\section*{Interaction-free detection: a wrong efficiency and its repair}

\subsection*{Premises}

A single photon enters a lossless Michelson interferometer through the source port $S$. The beam splitter reflects it into the object arm with probability $R$, where $0<R<1$, and transmits it into the reference arm with probability $1-R$. Our instrument has $R=0.02$. Ideal detectors register photons leaving through $S$ or through the side port $D$.

Put $r=\sqrt{R}$ and $t=\sqrt{1-R}$. Choose phases so that the splitter maps the port amplitudes $(S,D)$ to the arm amplitudes (reference, object) by
\begin{equation}
B=\begin{pmatrix} t & r\\ r & -t\end{pmatrix},
\end{equation}
and maps them back by $B^{\mathsf T}=B$. The arms are tuned to equal round-trip phases, which we drop. Since $B^2$ is the identity, the empty interferometer returns every photon to $S$, and $D$ is dark.

An opaque object in the object arm measures the path, with projectors $\Pi_{\rm ref}=\mathrm{diag}(1,0)$ and $\Pi_{\rm obj}=\mathrm{diag}(0,1)$; in the second outcome it absorbs the photon. A click at $D$ therefore reveals the object without that photon being absorbed. A click at $S$ is inconclusive, so we send another photon, taking the object to be unchanged and the trials to be independent. A \emph{run} ends at the first dark click or absorption. The \emph{efficiency} $\eta$ is the probability that a run with the object present ends in a dark click.

\subsection*{The wrong attempt}

One line of this attempt is faulty, and its answer is wrong. With the object present, the unabsorbed part of the state leaves as
\begin{equation}
B\,\Pi_{\rm ref}\,B\,|S\rangle=t^2|S\rangle+rt\,|D\rangle ,
\end{equation}
while the amplitude reaching the object is $r$.

\emph{Stop and predict: what are the probabilities of absorption, a dark click and a return to $S$?}

The Born rule gives
\begin{equation}\label{eq:born}
P_A=R,\qquad P_D=R(1-R),\qquad P_S=(1-R)^2 .
\end{equation}
A dark click is a success, so the attempt sets
\begin{equation}\label{eq:wrong}
\eta_{\rm wrong}=P_D=R(1-R)\qquad\text{(wrong)}.
\end{equation}
This equals $1/4-(R-1/2)^2$ and peaks at $1/4$ for a balanced splitter. The attempt concludes, wrongly, that our instrument succeeds in 1.96\% of runs and loses a photon to the object in the other 98.04\%.

\subsection*{The symptom}

\emph{Stop and predict: if the same reasoning is applied to absorption, do the two endings of a run add up to certainty?}

A run is still going after $N$ photons with probability $P_S^N$, which tends to zero. The probabilities of its two endings must therefore sum to 1. Yet the reasoning of (\ref{eq:wrong}) assigns $P_A$ to the absorbing ending, and
\begin{equation}\label{eq:stop}
P_D+P_A=1-P_S=R(2-R)=0.0396.
\end{equation}
Handing the missing probability to absorption does not help. In every trial a dark click is $1-R=0.980$ times as likely as an absorption, whereas the attempt's conclusion makes that ratio 0.0200 for whole runs.

\subsection*{The faulty line}

\emph{Stop and predict: is the fault in (\ref{eq:born}) or in (\ref{eq:wrong})?}

The three probabilities in (\ref{eq:born}) sum to 1 and describe one photon correctly. The fault is in (\ref{eq:wrong}), which equates success per photon with success per run. It counts every return to $S$ as a failure, although such a return starts a new trial.

\subsection*{The mended derivation}

\emph{Stop and predict: with what probability does a run end in a dark click on photon $n$?}

The first $n-1$ photons must return to $S$ and the next must reach $D$, which has probability $P_S^{\,n-1}P_D$. Different values of $n$ are mutually exclusive, so the geometric series gives
\begin{equation}\label{eq:eta}
\eta=\sum_{n=1}^{\infty}P_S^{\,n-1}P_D
=\frac{P_D}{1-P_S}
=\frac{P_D}{P_D+P_A}
=\frac{1-R}{2-R}.
\end{equation}
This is the Elitzur--Vaidman efficiency; the attempt kept just the first term. The same sum with $P_A$ in place of $P_D$ gives $1/(2-R)$ for absorption. The two endings now sum to 1 and stand in the ratio $1-R$, so the symptom is gone.

For $R=1/2$ the series is $1/4+1/16+\dots=1/3$: the single-shot success is $1/4$, and the recycled efficiency is $1/3$. Since $d\eta/dR=-1/(2-R)^2<0$, the efficiency rises as $R$ falls, approaching $1/2$ as $R\to0$.

\subsection*{The size of the error}

\emph{Stop and predict: does the slip cost more for the balanced splitter or for ours?}

By (\ref{eq:stop}) and (\ref{eq:eta}), the error factor is
\begin{equation}
\frac{\eta}{\eta_{\rm wrong}}=\frac{1}{1-P_S}=\frac{1}{R(2-R)} .
\end{equation}
It equals the mean number of photons in a run,
\begin{equation}
\langle n\rangle=\sum_{n=1}^{\infty}n\,P_S^{\,n-1}(1-P_S)=\frac{1}{1-P_S}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Splitter & $\eta_{\rm wrong}$ & $\eta$ & $\eta/\eta_{\rm wrong}$\\
\hline
$R=1/2$ & $1/4$ & $1/3$ & $4/3$\\
$R=0.02$ & 0.0196 & 0.495 & 25.25
\end{tabular}
\end{center}

The slip costs more for our instrument, which detects the object without absorption in 49.5\% of runs rather than 1.96\%. It also reverses the ranking of the two splitters: the weak reflector is the more efficient one, at the price of 25.25 photons per run on average instead of $4/3$.

The two efficiencies part ways as the reflectivity $R$ falls: $\eta$ climbs steadily toward $1/2$, while $\eta_{\rm wrong}$ peaks at $1/4$ for the balanced splitter and then drops toward zero. The gap between the curves is the probability of a dark click on any photon after the first, which supplies nearly all the successes of our instrument, marked at $R=0.02$. The gap closes as $R\to1$, where almost every run ends on its first photon.

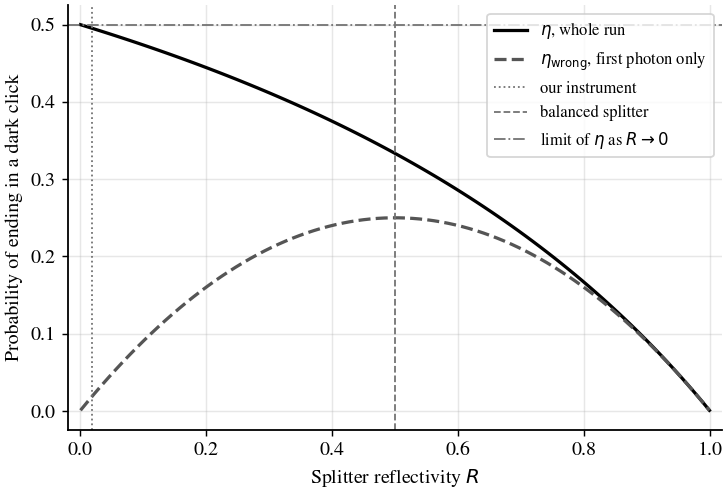

